\section*{Ionisation rate in a hydrogen process plasma}

\subsection*{Problem}

In a hydrogen process plasma, electrons ionise molecules by
\begin{equation}
\mathrm{e}^- + \mathrm{H}_2 \rightarrow \mathrm{H}_2^+ + 2\,\mathrm{e}^- .
\end{equation}
Electrons and molecules have isotropic Maxwellian velocity distributions without drift, at temperatures $T_e$ and $T_g$. Their velocities are uncorrelated, and the gas is ideal. The data are:
\begin{itemize}
\item electron temperature in energy units, $k_BT_e = 4\,\mathrm{eV}$;
\item gas temperature $T_g = 500\,\mathrm{K}$ and $\mathrm{H}_2$ partial pressure $p = 1\,\mathrm{Pa}$;
\item electron density $n_e = 10^{16}\,\mathrm{m^{-3}}$;
\item molecular mass $M = 2.016\,\mathrm{amu}$, with $1\,\mathrm{amu} = 1.6605 \times 10^{-27}\,\mathrm{kg}$;
\item electron mass $m_e = 9.1094 \times 10^{-31}\,\mathrm{kg}$, $k_B = 1.3806 \times 10^{-23}\,\mathrm{J\,K^{-1}}$ and $1\,\mathrm{eV} = 1.6022 \times 10^{-19}\,\mathrm{J}$.
\end{itemize}
Ionisation is described by a line-of-centres model with an assumed threshold $E_0 = 15\,\mathrm{eV}$ and an assumed contact distance $d = 0.06\,\mathrm{nm}$. The particles approach on a straight line. An encounter ionises if, at separation $d$, the relative kinetic energy along the line of centres is at least $E_0$; otherwise it does not.

The rate coefficient $k$ is defined by $R = k\,n_e n_g$, where $R$ is the number of ionisations per volume and time and $n_g$ is the molecular density.

\begin{enumerate}
\item[(a)] Express $k$ as an integral over the relative kinetic energy $E$ for a cross section $\sigma(E)$.
\item[(b)] Derive $\sigma(E)$ and $k$ for the model, and evaluate $k$.
\item[(c)] Find the ionisation frequency per electron and $R$.
\item[(d)] Find the mean relative energy of the encounters that ionise.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Rate coefficient.}
Each Cartesian velocity component is Gaussian with zero mean. Its variance is $k_BT_e/m_e$ for electrons and $k_BT_g/M$ for molecules. The difference of two independent Gaussian variables is Gaussian, and the variances add. With the reduced mass $m_r = m_eM/(m_e+M)$, each component of the relative velocity therefore has the variance
\begin{equation}
\frac{k_BT_e}{m_e}+\frac{k_BT_g}{M} = \frac{k_BT^*}{m_r},
\qquad
T^* = m_r\left(\frac{T_e}{m_e}+\frac{T_g}{M}\right)
= \frac{M T_e + m_e T_g}{M+m_e}.
\label{eq:tstar}
\end{equation}
The relative speed $g$ thus has the distribution
\begin{equation}
F(g) = 4\pi g^2\left(\frac{m_r}{2\pi k_BT^*}\right)^{3/2}
\exp\left(-\frac{m_r g^2}{2k_BT^*}\right),
\end{equation}
and $k = \int_0^\infty \sigma\, g\, F(g)\,dg$. With $E = m_r g^2/2$ one has $g^3\,dg = 2E\,dE/m_r^2$, so that
\begin{equation}
k = \sqrt{\frac{8}{\pi m_r}}\,(k_BT^*)^{-3/2}
\int_0^\infty \sigma(E)\,E\,e^{-E/k_BT^*}\,dE .
\label{eq:k}
\end{equation}

\paragraph{(b) Line-of-centres law.}
For impact parameter $b\le d$, the relative velocity at separation $d$ makes an angle $\theta$ with the line of centres, where $\sin\theta = b/d$. The energy along that line is $E\cos^2\theta = E(1-b^2/d^2)$. The condition $E(1-b^2/d^2)\ge E_0$ gives $b^2 \le d^2(1-E_0/E)$, hence
\begin{equation}
\sigma(E) = \pi d^2\left(1-\frac{E_0}{E}\right)\quad (E\ge E_0),
\qquad \sigma(E)=0\quad (E<E_0).
\end{equation}
With $u = E-E_0$ the integral in \eqref{eq:k} becomes
\begin{equation}
\pi d^2 e^{-E_0/k_BT^*}\int_0^\infty u\,e^{-u/k_BT^*}\,du
= \pi d^2 (k_BT^*)^2 e^{-E_0/k_BT^*},
\end{equation}
and therefore
\begin{equation}
k = \pi d^2\sqrt{\frac{8k_BT^*}{\pi m_r}}\;e^{-E_0/k_BT^*}.
\label{eq:loc}
\end{equation}

The reduced mass is $m_r = 9.1069 \times 10^{-31}\,\mathrm{kg}$, and \eqref{eq:tstar} gives $k_BT^* = 3.9989\,\mathrm{eV} = 6.4070 \times 10^{-19}\,\mathrm{J}$. The three factors in \eqref{eq:loc} are
\begin{align}
\pi d^2 &= 1.13 \times 10^{-20}\,\mathrm{m^2},\\
\sqrt{\frac{8k_BT^*}{\pi m_r}} &= 1.34 \times 10^{6}\,\mathrm{m\,s^{-1}},\\
e^{-E_0/k_BT^*} &= 0.0235.
\end{align}
Their product is
\begin{equation}
k = 3.56 \times 10^{-16}\,\mathrm{m^3\,s^{-1}} .
\end{equation}

The electron temperature $k_BT_e$ is varied in the plot of $k$ from \eqref{eq:loc}, with $T_g = 500\,\mathrm{K}$, $E_0 = 15\,\mathrm{eV}$ and $d = 0.06\,\mathrm{nm}$ held fixed; the second curve is the rate coefficient $\pi d^2\sqrt{8k_BT^*/\pi m_r}$ of all encounters that reach the separation $d$. The gap between the curves is the factor $e^{-E_0/k_BT^*}$, which makes $k$ fall steeply towards low electron temperature, while the contact rate changes only slowly.

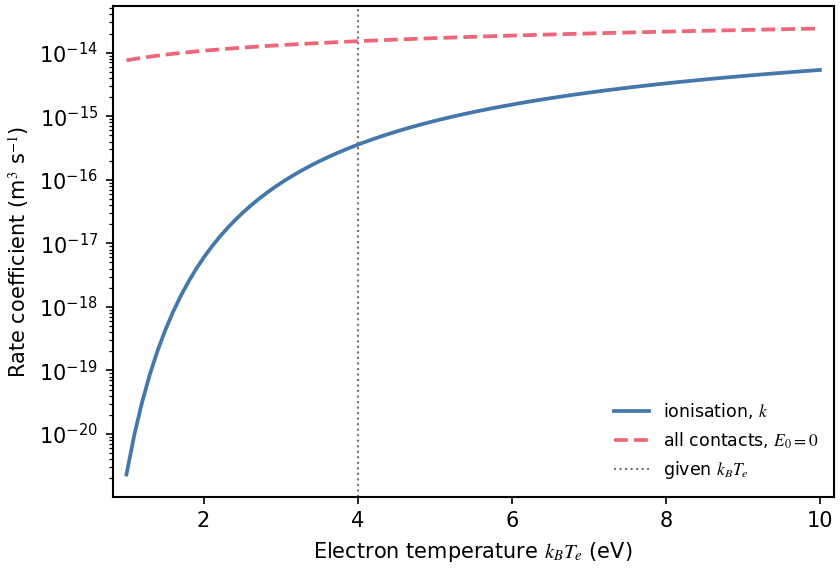

\paragraph{(c) Frequency and volume rate.}
The ideal gas law gives
\begin{equation}
n_g = \frac{p}{k_BT_g} = 1.45 \times 10^{20}\,\mathrm{m^{-3}} .
\end{equation}
The ionisation frequency per electron is
\begin{equation}
\nu = k\,n_g = 5.15 \times 10^{4}\,\mathrm{s^{-1}},
\end{equation}
and the volume rate is
\begin{equation}
R = \nu\,n_e = 5.15 \times 10^{20}\,\mathrm{m^{-3}\,s^{-1}} .
\end{equation}

\paragraph{(d) Mean energy of ionising encounters.}
By \eqref{eq:k}, encounters contribute to the rate with the weight $\sigma(E)\,E\,e^{-E/k_BT^*}$, which is proportional to $u\,e^{-u/k_BT^*}$. Hence
\begin{equation}
\langle E\rangle_{\mathrm{ion}} = E_0 +
\frac{\int_0^\infty u^2 e^{-u/k_BT^*}\,du}{\int_0^\infty u\,e^{-u/k_BT^*}\,du}
= E_0 + 2k_BT^* = 23.0\,\mathrm{eV}.
\end{equation}

\paragraph{Result.}
For the model with the assumed $E_0$ and $d$, $k = 3.56 \times 10^{-16}\,\mathrm{m^3\,s^{-1}}$, $\nu = 5.15 \times 10^{4}\,\mathrm{s^{-1}}$, $R = 5.15 \times 10^{20}\,\mathrm{m^{-3}\,s^{-1}}$ and $\langle E\rangle_{\mathrm{ion}} = 23.0\,\mathrm{eV}$.